# Load resistance for tracing the breakover of a thyristor

## Question

A model silicon thyristor is in steady, isothermal forward operation, with anode current $I$ and anode voltage $V$ counted positive. Its blocking junction, at voltage $V_j$, multiplies by a factor $M$ both a generation current $I_0$ and the current $\alpha I$ arriving from the two emitters:

$$I=M(\alpha I+I_0),\qquad M=\frac{1}{1-V_j/V_B},\qquad \alpha=\frac{I}{I+I_1},\qquad V=V_j+rI .$$

These laws are assumed, with $0<I_0<I_1$ and $0\le V_j<V_B$. Also assumed, at 300 K, are the avalanche voltage $V_B$ = 500 V, the current $I_0$ = 0.001 mA, the gain scale $I_1$ = 1 mA and the series resistance $r$ = 1 Ω. All results are the model's. A simulator ramps the source voltage $V_s=V(I)+RI$ through a load $R$ = 400 kΩ.

1. Find the load $R_c$ above which $I$ is a unique smooth function of $V_s$.
2. Predict, then calculate, the response of $R_c$ to each separate change:
   - (a) Illumination raises $I_0$ eightfold.
   - (b) The device is cooled to 250 K. Assume $I_0\propto T^{3/2}e^{-E_g/2k_BT}$, with the other parameters fixed and $E_g$ held at 1.12 eV (compiled value for silicon at 300 K, Wing 2021).
   - (c) $V_B$ is multiplied by 1.2.
   - (d) $I_1$ is doubled.
   - (e) The area is doubled, which doubles $I_0$ and $I_1$ and halves $r$.
3. Where the given load fails, find the jump in current on a rising ramp.

## Solution

### 1. The critical load

The current balance gives $1/M=\alpha+I_0/I$, so

$$V(I)=V_B\left(\frac{I_1}{I+I_1}-\frac{I_0}{I}\right)+rI ,\qquad I\ge I_{\min}=\frac{I_0I_1}{I_1-I_0},$$

where $I_{\min}$ corresponds to $V_j=0$. Define

$$D(I)=-\frac{dV}{dI}=V_B\left[\frac{I_1}{(I+I_1)^2}-\frac{I_0}{I^2}\right]-r,\qquad R_c=\max_I D .$$

Then $dV_s/dI=R-D\ge R-R_c$. For $R>R_c$, $V_s$ increases strictly and without bound. By the inverse function theorem, $I(V_s)$ is unique and smooth along the whole curve.

The same derivative is the Jacobian of Newton's method for $V(I)+RI-V_s=0$. Since it stays away from zero, the iteration started from the previous solution converges for sufficiently small ramp steps. By the mean value theorem,

$$|\Delta I|\le\frac{|\Delta V_s|}{R-R_c}.$$

To locate the maximum, put $q=(I_0/I_1)^{1/3}$. Then

$$\frac{dD}{dI}=\frac{2V_BI_1}{I^3}\,(q^3-\alpha^3).$$

As $\alpha$ increases with $I$, $D$ has a single maximum, at $\alpha=q$, that is, at $I_*=I_1q/(1-q)$. Substitution gives

$$\boxed{R_c=\frac{V_B}{I_1}(1-q)^3-r .}$$

In the reference device, $D$ vanishes at breakover (469 V, 0.0327 mA) and at the voltage minimum (1.41 V, 0.706 A). The snapback between them is steepest at $I_*$ = 0.111 mA, where $R_c$ = 364.5 kΩ. The given load suffices, and the current changes by at most 0.0282 mA per volt of ramp.

### 2. Response

**By reasoning.** Write $S=R_c+r$. Logarithmic differentiation gives

$$\frac{\partial\ln S}{\partial\ln V_B}=1,\qquad \frac{\partial\ln S}{\partial\ln I_0}=-\frac{q}{1-q},\qquad \frac{\partial\ln S}{\partial\ln I_1}=-\frac{1-2q}{1-q}.$$

(a) More generation lowers $D$ at every current, so $R_c$ **falls**. As $q$ doubles, the sensitivity to $I_0$ moves from −0.111 to −0.250. Raising 8 to these powers brackets the factor on $S$ between 0.595 and 0.794.

(b) Cooling multiplies $I_0$ by 0.010, so $R_c$ **rises**. Since $S<V_B/I_1$, the factor on $S$ stays below the reference value of $(1-q)^{-3}$, which is 1.37.

(c) The junction voltage scales with $V_B$ at every current, so $R_c$ **rises**, and $S$ is multiplied by 1.2.

(d) The voltage drop spreads over a wider current range, while the smaller $q$ opposes this effect. For $q<1/2$ the spreading wins and $R_c$ **falls**. The sensitivity to $I_1$ stays between $-1$ and its initial value −0.889, so the factor on $S$ lies between 1/2 and 0.540.

(e) The new curve is $V(I/2)$. Every slope is halved, so $R_c$ and $S$ **halve**.

**By calculation.** The boxed formula gives:

| Case | $q$ | $S/S_{\rm ref}$ | $R_c$ (kΩ) | $R>R_c$? |
|---|---|---|---|---|
| Reference | 0.100 | 1 | 364.5 | yes |
| (a) Illumination | 0.200 | 0.702 | 256.0 | yes |
| (b) Cooling | 0.0215 | 1.28 | 468.4 | no |
| (c) Higher $V_B$ | 0.100 | 1.20 | 437.4 | no |
| (d) Doubled $I_1$ | 0.0794 | 0.535 | 195.1 | yes |
| (e) Doubled area | 0.100 | 0.500 | 182.2 | yes |

Each factor agrees with its prediction.

### 3. The jump

$D$ is negative at $I_{\min}$ and tends to $-r$ at large current. For $0<R<R_c$, the equation $D=R$ therefore has two roots, $I_a<I_*<I_b$. The Jacobian vanishes at both, and each source voltage between $V_s(I_b)$ and $V_s(I_a)$ has three operating points. A rising ramp loses its branch at $I_a$.

Multiplying the circuit equation by $I(I+I_1)$ gives, with $K=R+r$,

$$KI^3+(KI_1-V_s)I^2+\left[V_B(I_1-I_0)-V_sI_1\right]I-V_BI_0I_1=0 .$$

At $V_s=V_s(I_a)$, the current $I_a$ is a double root. The product of the three roots is $V_BI_0I_1/K$, so the remaining operating point is

$$I_c=\frac{V_BI_0I_1}{(R+r)I_a^2}.$$

Solving $D=R$ numerically for $I_a$, the current jumps from 0.00734 mA to 0.232 mA in case (b), and from 0.0694 mA to 0.312 mA in case (c). The ramp skips the snapback between these currents. A load above 468.4 kΩ, the largest $R_c$ in the table, traces all six curves.

The peak of $D(I)$, whose height is $R_c$, stays below the load $R$ = 400 kΩ in the reference device but rises above it on cooling to 250 K or on multiplying $V_B$ by 1.2, with the other parameters fixed. These two curves cross the load at $I_a$, where a rising ramp loses its branch, and again at $I_b$. Negative values of $D$, outside the snapback, are drawn as zero.

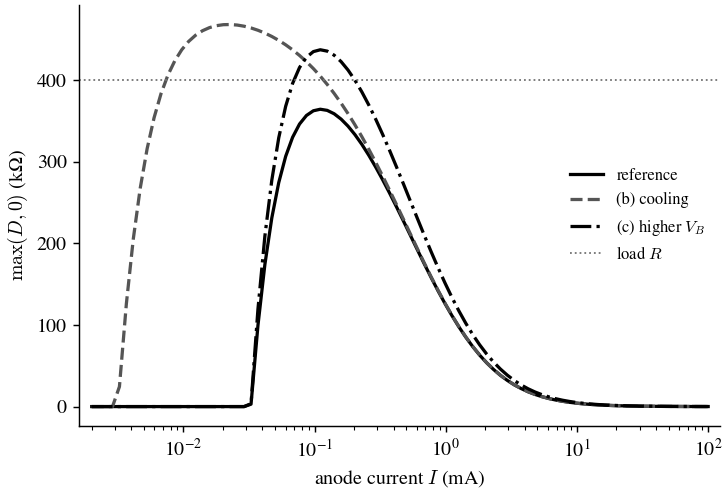

